\section*{Weak coupling in the $E\otimes e$ problem}

An electronic doublet $E$ is coupled linearly to one doubly degenerate vibration $e$ of angular frequency $\omega$. Energies are in units of $\hbar\omega$. The dimensionless coordinates $x,y$ and momenta $p_x,p_y$ obey $[x,p_x]=[y,p_y]=i$. The Pauli matrices act on the electronic states $|\pm\rangle$, with $\sigma_z|\pm\rangle=\pm|\pm\rangle$. The Hamiltonian is
\begin{equation}
H=H_0+V,\qquad H_0=\tfrac12\left(p_x^2+p_y^2+x^2+y^2\right),\qquad V=k\,(x\sigma_x+y\sigma_y),
\label{eq:H}
\end{equation}
with real $k\ge 0$. Spin--orbit coupling, quadratic vibronic coupling, anharmonicity and other modes are set to zero. The unperturbed levels are $v+1$, with vibrational angular momentum $l=-v,-v+2,\dots,v$, the eigenvalue of $L=xp_y-yp_x$. The label $\sigma=\pm1$ denotes the eigenvalue of $\sigma_z$.

\subsection*{Problem 1. Stabilization energy and conserved angular momentum}

Find the depth $D$ of the lower adiabatic potential below the undistorted configuration. Show that $J=L+\tfrac12\sigma_z$ is conserved and that levels with $j$ and $-j$ coincide.

\textbf{Solution.} With $\rho^2=x^2+y^2$, the Pauli algebra gives $V^2=k^2\rho^2$. Since $V$ is traceless, its electronic eigenvalues are $\pm k\rho$. The adiabatic potentials are therefore
\begin{equation}
U_\pm(\rho)=\tfrac12\rho^2\pm k\rho .
\end{equation}
The lower one is $U_-=\tfrac12(\rho-k)^2-\tfrac12k^2$. Its minimum lies at $\rho=k$, and
\begin{equation}
D=\tfrac12k^2 .
\label{eq:D}
\end{equation}

To find the conserved quantity, write the action of $V$ as
\begin{equation}
V|+\rangle=k(x+iy)|-\rangle,\qquad V|-\rangle=k(x-iy)|+\rangle .
\label{eq:Vpm}
\end{equation}
The factor $x+iy$ raises $l$ by 1, while the accompanying electronic change lowers $\tfrac12\sigma$ by 1. The second process reverses both changes. Hence $[J,V]=0$. Since also $[J,H_0]=0$, the number
\begin{equation}
j=l+\tfrac12\sigma
\end{equation}
is conserved.

The reflection $y\to-y$, combined with conjugation by $\sigma_x$, changes the signs of $y$, $\sigma_y$, $\sigma_z$ and $L$. It leaves $H$ unchanged and takes $J$ to $-J$. Levels with $j$ and $-j$ therefore coincide.

\subsection*{Problem 2. The canonical transformation}

Find an anti-Hermitian $S$, linear in $k$, such that $e^{-S}He^{S}$ has no term linear in $k$. Obtain its second-order term.

\textbf{Solution.} The commutator expansion is
\begin{equation}
e^{-S}He^{S}=H+[H,S]+\tfrac12[[H,S],S]+\cdots .
\end{equation}
The linear term vanishes if $[H_0,S]=-V$. Take
\begin{equation}
S=k\left(\sigma_x\frac{\partial}{\partial x}+\sigma_y\frac{\partial}{\partial y}\right)=ik(\sigma_xp_x+\sigma_yp_y).
\label{eq:S}
\end{equation}
The kinetic energy commutes with $S$. For the potential energy, $[\tfrac12x^2,\partial/\partial x]=-x$, and likewise for $y$. Thus $[H_0,S]=-V$, as required. The second-order terms combine to
\begin{equation}
[V,S]+\tfrac12[[H_0,S],S]=\tfrac12[V,S].
\end{equation}

Insert \eqref{eq:S} and separate equal from unequal indices. The equal ones contribute
\begin{equation}
\frac{ik^2}{2}\left([x,p_x]+[y,p_y]\right)=-k^2 .
\end{equation}
For unequal indices the coordinate and momentum commute, so $[\sigma_x,\sigma_y]=2i\sigma_z$ gives
\begin{equation}
\frac{ik^2}{2}\,2i\sigma_z(xp_y-yp_x)=-k^2\sigma_zL .
\end{equation}
The second-order effective Hamiltonian is therefore
\begin{equation}
H_{\mathrm{eff}}=H_0-k^2(1+\sigma_zL).
\label{eq:Heff}
\end{equation}
It is diagonal in $v$, $l$ and $\sigma$.

\subsection*{Problem 3. Levels through second order}

Use \eqref{eq:Heff} to find the levels and the splitting of the fundamental. Determine the order in $k$ of the first omitted energy term.

\textbf{Solution.} The eigenvalues of \eqref{eq:Heff} are
\begin{equation}
E_{v,l,\sigma}=v+1-k^2(1+l\sigma).
\label{eq:E2}
\end{equation}
For given $v$, the product $l\sigma$ takes the $v+1$ values $-v,-v+2,\dots,v$, each for two pairs $(l,\sigma)$. The multiplet thus consists of $v+1$ doublets spaced by $2k^2$.

The ground doublet has $v=l=0$ and energy $1-k^2$. For $v=1$ there are two doublets:
\begin{equation}
\begin{aligned}
l\sigma=-1:&\quad |j|=\tfrac12,\quad E=2,\\
l\sigma=+1:&\quad |j|=\tfrac32,\quad E=2-2k^2 .
\end{aligned}
\end{equation}
Subtract the ground energy, use $k^2=2D$ and restore the unit. The fundamental energies are
\begin{equation}
\varepsilon_{1/2}=\hbar\omega(1+2D),\qquad
\varepsilon_{3/2}=\hbar\omega(1-2D).
\label{eq:fund2}
\end{equation}

For the order of the omitted term, fix $j$. The two possible values of $l$ are $j-\tfrac12$ and $j+\tfrac12$, which have opposite parity. Since $v=|l|,|l|+2,\dots$, each $v$ occurs at most once, and the unperturbed levels in this sector are nondegenerate. Furthermore,
\begin{equation}
\|V\psi\|^2=k^2\langle\psi|\rho^2|\psi\rangle
\le2k^2\langle\psi|H_0|\psi\rangle
\le2k^2\|\psi\|\,\|H_0\psi\| ,
\end{equation}
so $V$ has relative bound zero with respect to $H_0$. The Kato--Rellich theorem then gives each level a convergent power series in $k$ near $k=0$. Finally, $\sigma_zH(k)\sigma_z=H(-k)$ and $\sigma_z$ commutes with $J$, so this series is even. The first term that \eqref{eq:E2} can omit is of order $k^4$.

\subsection*{Problem 4. The fourth-order terms}

Reduce $H$ to a tridiagonal matrix for $j=\tfrac12$ and for $j=\tfrac32$. Find the ground level and the two $v=1$ levels through order $k^4$.

\textbf{Solution.} Introduce circular quanta by
\begin{equation}
a_\pm=\frac{a_x\mp ia_y}{\sqrt2},\qquad
x+iy=a_+^\dagger+a_-,\qquad x-iy=a_++a_-^\dagger,
\end{equation}
where $a_x=(x+ip_x)/\sqrt2$ and $a_y=(y+ip_y)/\sqrt2$. Then $v=n_++n_-$ and $l=n_+-n_-$. Starting from the lowest state of each sector, \eqref{eq:Vpm} generates the chains $|n_+,n_-,\sigma\rangle$
\begin{equation}
\begin{aligned}
j=\tfrac12:&\quad |0,0,+\rangle,\ |1,0,-\rangle,\ |1,1,+\rangle,\ |2,1,-\rangle,\dots\\
j=\tfrac32:&\quad |1,0,+\rangle,\ |2,0,-\rangle,\ |2,1,+\rangle,\ |3,1,-\rangle,\dots
\end{aligned}
\end{equation}
Number the states $m=0,1,2,\dots$. The diagonal elements are $m+1$ for $j=\tfrac12$ and $m+2$ for $j=\tfrac32$. The element between $m$ and $m+1$ is $k\sqrt{g_m}$, where
\begin{equation}
g_m=\begin{cases}\tfrac m2+j+\tfrac12,&m\ \text{even},\\[2pt]\tfrac{m+1}{2},&m\ \text{odd}.\end{cases}
\label{eq:g}
\end{equation}
The first values are $1,1,2$ for $j=\tfrac12$ and $2,1,3$ for $j=\tfrac32$.

Let $\Delta_a$ be the unperturbed energy of the selected state $n$ minus that of state $a$. Since $V$ has no diagonal elements in the chain, nondegenerate perturbation theory gives
\begin{equation}
E^{(2)}=\sum_{a\ne n}\frac{|V_{na}|^2}{\Delta_a},
\end{equation}
\begin{equation}
E^{(4)}=\sum_{a,b,c\ne n}\frac{V_{na}V_{ab}V_{bc}V_{cn}}{\Delta_a\Delta_b\Delta_c}
-E^{(2)}\sum_{a\ne n}\frac{|V_{na}|^2}{\Delta_a^2}.
\label{eq:E4}
\end{equation}

For the lowest state of either chain, the fourth-order path is $0\to1\to2\to1\to0$. Its denominators are $-1,-2,-1$, and $E^{(2)}=-g_0k^2$. Therefore
\begin{equation}
E^{(4)}=k^4\left(-\tfrac12g_0g_1+g_0^2\right).
\end{equation}
This is $\tfrac12k^4$ for $j=\tfrac12$ and $3k^4$ for $j=\tfrac32$.

For $m=1$ in the $j=\tfrac12$ chain, the neighbours above and below give $E^{(2)}=k^2(1-1)=0$. The path in \eqref{eq:E4} that avoids $m=1$ at its intermediate points is $1\to2\to3\to2\to1$. It contributes $-\tfrac12g_1g_2k^4=-k^4$. The three levels are
\begin{equation}
\begin{aligned}
E_0&=1-k^2+\tfrac12k^4+O(k^6),\\
E_{1,1/2}&=2-k^4+O(k^6),\\
E_{1,3/2}&=2-2k^2+3k^4+O(k^6).
\end{aligned}
\label{eq:levels4}
\end{equation}
Their second-order parts agree with \eqref{eq:E2}.

\subsection*{Problem 5. From two lines to the coupling}

Let $\varepsilon_{1/2}$ and $\varepsilon_{3/2}$ be the two fundamental energies. Express $D$ and $\hbar\omega$ through their mean $M$ and the ratio
\begin{equation}
r=\frac{\varepsilon_{1/2}-\varepsilon_{3/2}}{\varepsilon_{1/2}+\varepsilon_{3/2}},
\end{equation}
retaining terms through $r^2$.

\textbf{Solution.} Differences of the levels in \eqref{eq:levels4} give
\begin{equation}
\begin{aligned}
\varepsilon_{1/2}/\hbar\omega&=1+k^2-\tfrac32k^4+O(k^6)=1+2D-6D^2+O(D^3),\\
\varepsilon_{3/2}/\hbar\omega&=1-k^2+\tfrac52k^4+O(k^6)=1-2D+10D^2+O(D^3).
\end{aligned}
\label{eq:fund4}
\end{equation}
Half the sum is $M/\hbar\omega=1+\tfrac12k^4+O(k^6)$, and half the difference is $k^2-2k^4+O(k^6)$. Their quotient is
\begin{equation}
r=k^2-2k^4+O(k^6).
\end{equation}
Inversion by substitution gives $k^2=r+2r^2+O(r^3)$. Hence
\begin{equation}
D=\tfrac12r+r^2+O(r^3),\qquad
\hbar\omega=M\left(1-\tfrac12r^2\right)+O(Mr^3).
\label{eq:invert}
\end{equation}
The second-order result \eqref{eq:fund2} alone gives $D=\tfrac12r$ and $\hbar\omega=M$. The next term raises $D$ by the fraction $2r$.

The second-order relation $D=\tfrac12r$ and the fourth-order relation $D=\tfrac12r+r^2$ are compared in the figure with the ratio $r$ obtained by diagonalizing the chains of Problem 4, each cut off after 12 states. At a given $r$ both relations give too small a $D$, but the fourth-order one stays much closer to the diagonalization.

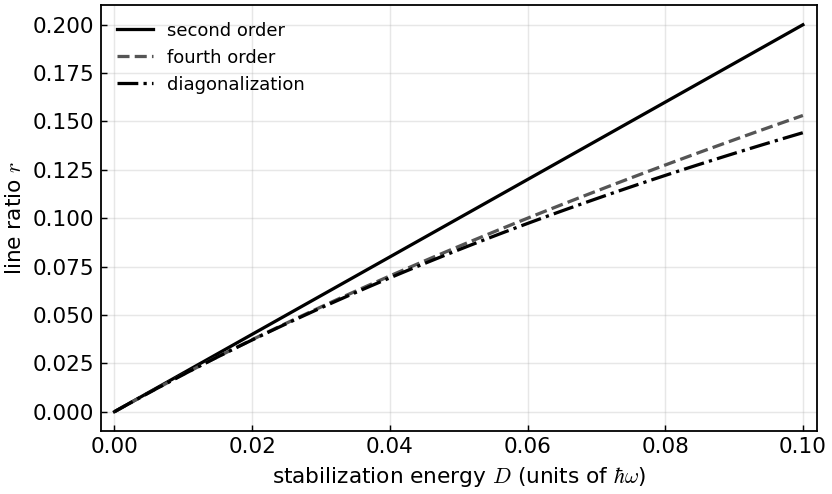

\subsection*{Problem 6. A weakly active local mode of a semiconductor defect}

A model point defect of trigonal symmetry in a semiconductor has an orbital doublet $E$ and one localized $e$ mode, described by \eqref{eq:H}. Let its two fundamental lines have the assumed energies 62.2 meV and 57.9 meV. Assign the lines, determine $D$ and $\hbar\omega$, and test the result by diagonalizing the chains of Problem 4. Find the stabilization energy and the ground level.

\textbf{Solution.} By \eqref{eq:fund2}, the upper line belongs to $|j|=\tfrac12$ and the lower one to $|j|=\tfrac32$. The readings give $M=$ 60.05 meV and $r=$ 0.0358. The second-order parameters follow from \eqref{eq:fund2}, and the fourth-order parameters from \eqref{eq:invert} without its remainders.

For the test, each parameter pair is inserted in the tridiagonal matrices with $k=\sqrt{2D}$, using the first 12 states of each chain. Differences of their eigenvalues, multiplied by $\hbar\omega$, give the recalculated lines:

\begin{center}
\begin{tabular}{lcc}
\hline
 & second order & fourth order\\
\hline
$D$ & 0.0179 & 0.0192\\
$\hbar\omega$ (meV) & 60.05 & 60.01\\
recalculated $\varepsilon_{1/2}$ (meV) & 62.09 & 62.19\\
recalculated $\varepsilon_{3/2}$ (meV) & 58.07 & 57.90\\
\hline
\end{tabular}
\end{center}

The fourth-order parameters reproduce both lines to within 0.1 meV, and each more closely than the second-order parameters do. With them, the stabilization energy of the model defect is
\begin{equation}
D\hbar\omega=1.15\ \mathrm{meV}.
\end{equation}
From \eqref{eq:levels4}, its ground level measured from the undistorted potential minimum at $k=0$ is
\begin{equation}
\hbar\omega\left(1-2D+2D^2\right)=57.75\ \mathrm{meV}.
\end{equation}
The coupling lowers the ground level by $2D\hbar\omega$ in leading order, which is twice the depth of the adiabatic minimum. The zero-point energy measured from that minimum is therefore $\hbar\omega(1-D)$ in the same order.